\section{Lamb dips and crossover resonances}

\subsection{Premises and conventions}

Two upper levels $1$ and $2$ share a lower level $g$. Their transition angular frequencies are $\omega_1$ and $\omega_2=\omega_1+d$, with $d>0$, and their dipole matrix elements along the field are $\mu_1$ and $\mu_2$. A dilute vapour of number density $N$ is driven by two counterpropagating waves of equal amplitude $E$, equal angular frequency $\omega$ and wave number $k$, taken as constant across the lines. The detunings are $\delta_i=\omega-\omega_i$. The derivation uses these premises:
\begin{enumerate}
\item Each level is nondegenerate. Both upper levels decay at the rate $\Gamma$, and all of this decay returns to $g$. Both optical coherences decay at the rate $\gamma$.
\item Populations are stationary and obey rate equations. The coherence between levels $1$ and $2$ and the population modulation with period $\pi/k$ are left out, so the pumping rates of the two beams add.
\item Atoms keep their velocity component $v$ along the beams. Its distribution in the absence of light is
\begin{equation}
f(v)=\frac{e^{-v^2/u^2}}{\sqrt{\pi}\,u},\qquad u=\sqrt{\frac{2k_BT}{M}} .
\end{equation}
\item Saturation is kept to first order in the intensity of each beam.
\item The Doppler limit holds: $\gamma/(ku)\to0$ at fixed $d/(ku)$.
\end{enumerate}

\subsection{Pumping rate and saturation parameter}

Consider one wave whose detuning from line $i$ in the frame of the atom is $x$. With $\Omega_i=\mu_iE/\hbar$ and the rotating-wave approximation, the optical coherence obeys
\begin{equation}
\dot\rho_{ig}=-(\gamma-ix)\rho_{ig}+\frac{i\Omega_i}{2}(n_g-n_i).
\end{equation}
Its stationary value is $\rho_{ig}=i\Omega_i(n_g-n_i)/[2(\gamma-ix)]$. The wave transfers population upward at the net rate $\Omega_i\,\mathrm{Im}\,\rho_{ig}=W_i(x)(n_g-n_i)$, where
\begin{equation}
W_i(x)=\frac{\Omega_i^2}{2\gamma}L(x)=\frac{\Gamma s_i}{2}L(x),\qquad
L(x)=\frac{\gamma^2}{\gamma^2+x^2},\qquad s_i=\frac{\Omega_i^2}{\gamma\Gamma}.
\end{equation}
Thus $\gamma$ is the half width at half maximum of the homogeneous line in angular frequency, and $s_i$ is the resonant saturation parameter per beam.

The intensity of one beam is $I=\varepsilon_0cE^2/2$. Dividing the absorbed power per atom, $\hbar\omega W_i$, by $I$ gives the cross section $\sigma_iL(x)$ with
\begin{equation}
\sigma_i=\frac{\hbar\omega\Gamma s_i}{2I}=\frac{\omega\mu_i^2}{\varepsilon_0\hbar c\gamma}.
\end{equation}
Both $\sigma_i$ and $s_i$ are proportional to $\mu_i^2$, so $\sigma_1s_2=\sigma_2s_1$.

\subsection{Populations of one velocity class}

An atom with velocity $v$ sees the forward beam at detuning $\delta_i-kv$ and the backward beam at $\delta_i+kv$. The total pumping rate on line $i$ is therefore
\begin{equation}
P_i=\frac{\Gamma s_i}{2}\left[L(\delta_i-kv)+L(\delta_i+kv)\right].
\end{equation}
The populations in the class are normalised by $n_g+n_1+n_2=1$. The stationary condition $P_i(n_g-n_i)=\Gamma n_i$ gives $n_i=P_i/\Gamma$ to first order, and hence
\begin{equation}
n_g-n_1=1-2n_1-n_2=1-\frac{2P_1}{\Gamma}-\frac{P_2}{\Gamma}.
\end{equation}
The expression for line $2$ follows by exchanging the labels. Pumping line $1$ both empties $g$ and fills level $1$, whereas pumping line $2$ affects line $1$ through the emptying of $g$ alone. This accounts for the factor of two between the two terms. With $j\neq i$,
\begin{equation}
\begin{aligned}
n_g-n_i=1&-s_i\left[L(\delta_i-kv)+L(\delta_i+kv)\right]\\
&-\frac{s_j}{2}\left[L(\delta_j-kv)+L(\delta_j+kv)\right].
\end{aligned}
\end{equation}

\subsection{Velocity averages}

The absorption coefficient of the forward beam is
\begin{equation}
\alpha(\omega)=N\sum_{i=1}^{2}\sigma_i\int_{-\infty}^{\infty}f(v)\,L(\delta_i-kv)\,(n_g-n_i)\,dv .
\end{equation}

\paragraph{Linear term.} Put $kv=\delta_i+\gamma y$. Since $f$ is bounded and continuous and $1/(1+y^2)$ is integrable, dominated convergence permits $f$ to be evaluated at $y=0$. The linear absorption of line $i$ is then
\begin{equation}
\alpha_i^{(0)}(\omega)=N\sigma_i\frac{\pi\gamma}{k}f\!\left(\frac{\delta_i}{k}\right).
\end{equation}

\paragraph{Product of two Lorentzians.} The saturation terms require
\begin{equation}
K(a)=\int_{-\infty}^{\infty}\frac{dy}{[1+(a-y)^2][1+(a+y)^2]} .
\end{equation}
The shift $y\to a-y$ turns $K$ into the convolution of $1/(1+y^2)$ with itself, evaluated at $2a$. The Fourier transform of $1/(1+y^2)$ is $\pi e^{-|t|}$, so
\begin{equation}
K(a)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\pi^2e^{-2|t|}e^{2iat}\,dt
=\pi\int_0^\infty e^{-2t}\cos(2at)\,dt=\frac{\pi}{2}\,\frac{1}{1+a^2}.
\end{equation}

\paragraph{Opposite beams.} For any pair $i,j$, define
\begin{equation}
m=\frac{\delta_i-\delta_j}{2},\qquad S=\frac{\delta_i+\delta_j}{2},\qquad kv=m+\gamma y .
\end{equation}
Then $\delta_i-kv=S-\gamma y$ and $\delta_j+kv=S+\gamma y$. At fixed $S/\gamma$, dominated convergence gives
\begin{equation}
\int f(v)L(\delta_i-kv)L(\delta_j+kv)\,dv
=\frac{\pi\gamma}{2k}\,f\!\left(\frac{m}{k}\right)L(S).
\label{eq:opposite}
\end{equation}
At fixed nonzero $S/(ku)$, the left side is at most $f(0)\,\pi\gamma L(S)/(2k)$. Both sides then vanish relative to $\gamma/(ku)$, the order of the retained terms, so the replacement holds to leading order there too.

\paragraph{Same beam.} For $i=j$, the integral of $f(v)L(\delta_i-kv)^2$ is $(\pi\gamma/2k)f(\delta_i/k)$, because $K(0)=\pi/2$. For $i\neq j$, the two Lorentzian centres are separated by $d$. Their product integral is at most $f(0)(\pi\gamma/2k)L(d/2)$, which drops out because $\gamma/d\to0$.

\subsection{The saturated spectrum}

For $i=j$, Eq.~\eqref{eq:opposite} has $m=0$ and $S=\delta_i$. For $i\neq j$, it has $m=\pm d/2$ and
\begin{equation}
S=\omega-\omega_c,\qquad \omega_c=\frac{\omega_1+\omega_2}{2}.
\end{equation}
Collecting all terms gives
\begin{equation}
\alpha(\omega)=\sum_{i=1}^{2}\left[\alpha_i^{(0)}(\omega)\left(1-\frac{s_i}{2}\right)-B_iL(\delta_i)\right]-B_cL(\omega-\omega_c),
\label{eq:spectrum}
\end{equation}
with the Lamb-dip depths
\begin{equation}
B_i=\frac{\pi\gamma N}{2k}f(0)\,\sigma_is_i .
\end{equation}
The two crossover contributions are $\sigma_1s_2/2$ and $\sigma_2s_1/2$. They are equal and sum to $\sigma_1s_2$, so that
\begin{equation}
B_c=\frac{\pi\gamma N}{2k}f(0)\,\sigma_1s_2\,e^{-(d/2ku)^2}
=\sqrt{B_1B_2}\;e^{-(d/2ku)^2}\ \propto\ \mu_1^2\mu_2^2\,e^{-(d/2ku)^2}.
\end{equation}

The crossover comes from the classes $v=\pm d/(2k)$. At $v=+d/(2k)$ and $\omega=\omega_c$, the forward beam is resonant with line $1$ and the backward beam with line $2$. At $v=-d/(2k)$ these roles are exchanged.

\paragraph{Single line.} Setting $\mu_2=0$ and writing $D=\delta_1$, $s=s_1$ and $\alpha_0=\alpha_1^{(0)}$ leaves one Lamb dip. In its numerator $f(0)$ may be replaced by $f(D/k)$, because $1-e^{-q}\le q$ for $q\ge0$ gives
\begin{equation}
\left[f(0)-f(D/k)\right]L(D)\le f(0)\frac{D^2}{k^2u^2}\,\frac{\gamma^2}{\gamma^2+D^2}\le f(0)\left(\frac{\gamma}{ku}\right)^2\to0 .
\end{equation}
The standing-wave absorption is therefore
\begin{equation}
\alpha(D)=\alpha_0(D)\left[1-\frac{s}{2}\left(1+\frac{\gamma^2}{\gamma^2+D^2}\right)\right].
\end{equation}

\paragraph{Fractional crossover depth.} At $\omega_c$ both lines have the linear absorption factor $f(d/2k)$. This factor cancels against that of $B_c$, and $\sigma_i\propto s_i$ gives
\begin{equation}
\frac{B_c}{\alpha_1^{(0)}(\omega_c)+\alpha_2^{(0)}(\omega_c)}=\frac{s_1s_2}{2(s_1+s_2)} .
\end{equation}

\subsection{Illustration: a model of the cesium D$_2$ line}

Let $g$ represent the $F=4$ ground level of cesium, and let levels $1$ and $2$ represent two upper hyperfine levels of the D$_2$ line at 852 nm. The premises above replace this manifold by three nondegenerate levels with closed decay, so the results belong to the model. The atomic mass is 133 amu and the temperature is 300 K. The assumed parameters are a splitting $d/2\pi$ of 250 MHz, a half width $\gamma/2\pi$ of 2.5 MHz, a saturation parameter $s_1$ of 0.02 and a strength ratio $\mu_2^2/\mu_1^2$ of 2. The last two give $s_2$ = 0.040.

The thermal speed $u$ is 194 m/s, and the Doppler parameter $ku/2\pi=u/\lambda$ is 227 MHz. The ratios $\gamma/(ku)$ = 0.0110 and $\gamma/d$ = 0.0100 are both below $1/50$.

The crossover lies 125 MHz above line $1$. It arises from atoms with $|v|=d/(2k)$ = 106 m/s, for which the thermal factor $e^{-(d/2ku)^2}$ is 0.739. The depth ratios are
\begin{equation}
\frac{B_c}{B_1}=\frac{\mu_2^2}{\mu_1^2}e^{-(d/2ku)^2},\qquad
\frac{B_c}{B_2}=\frac{\mu_1^2}{\mu_2^2}e^{-(d/2ku)^2},
\end{equation}
with the values 1.48 and 0.370, respectively. The crossover is thus deeper than the Lamb dip of the weaker line and shallower than that of the stronger line. At its centre it removes 0.667 percent of the linear absorption.

The depth ratios $B_c/B_1$ and $B_c/B_2$ depend on the splitting through the thermal factor, and they are plotted here against $d/2\pi$ at a fixed temperature of 300 K and a fixed strength ratio $\mu_2^2/\mu_1^2$ of 2. Both fall as the splitting grows, because the crossover then draws on faster and rarer atoms. It is deeper than the Lamb dip of the weaker line only up to a splitting of 379 MHz, and it stays shallower than that of the stronger line over the whole range shown.

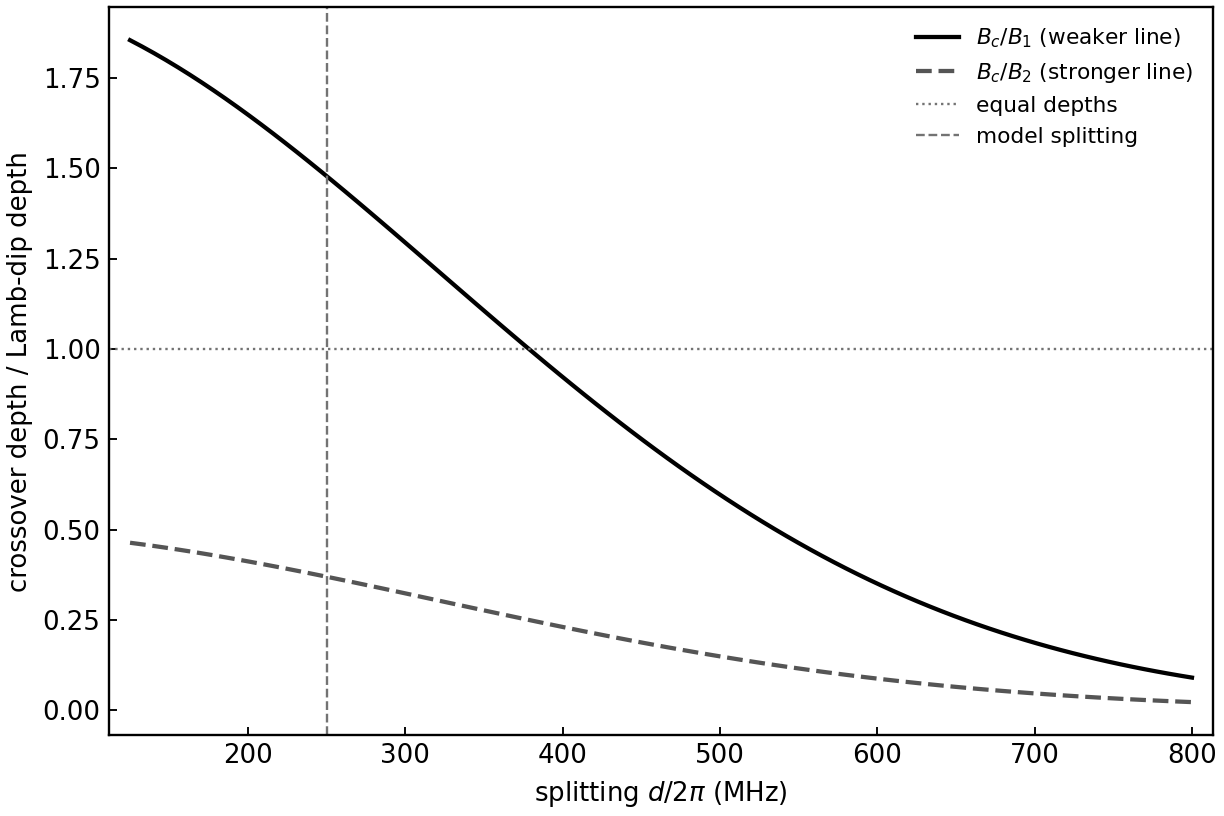

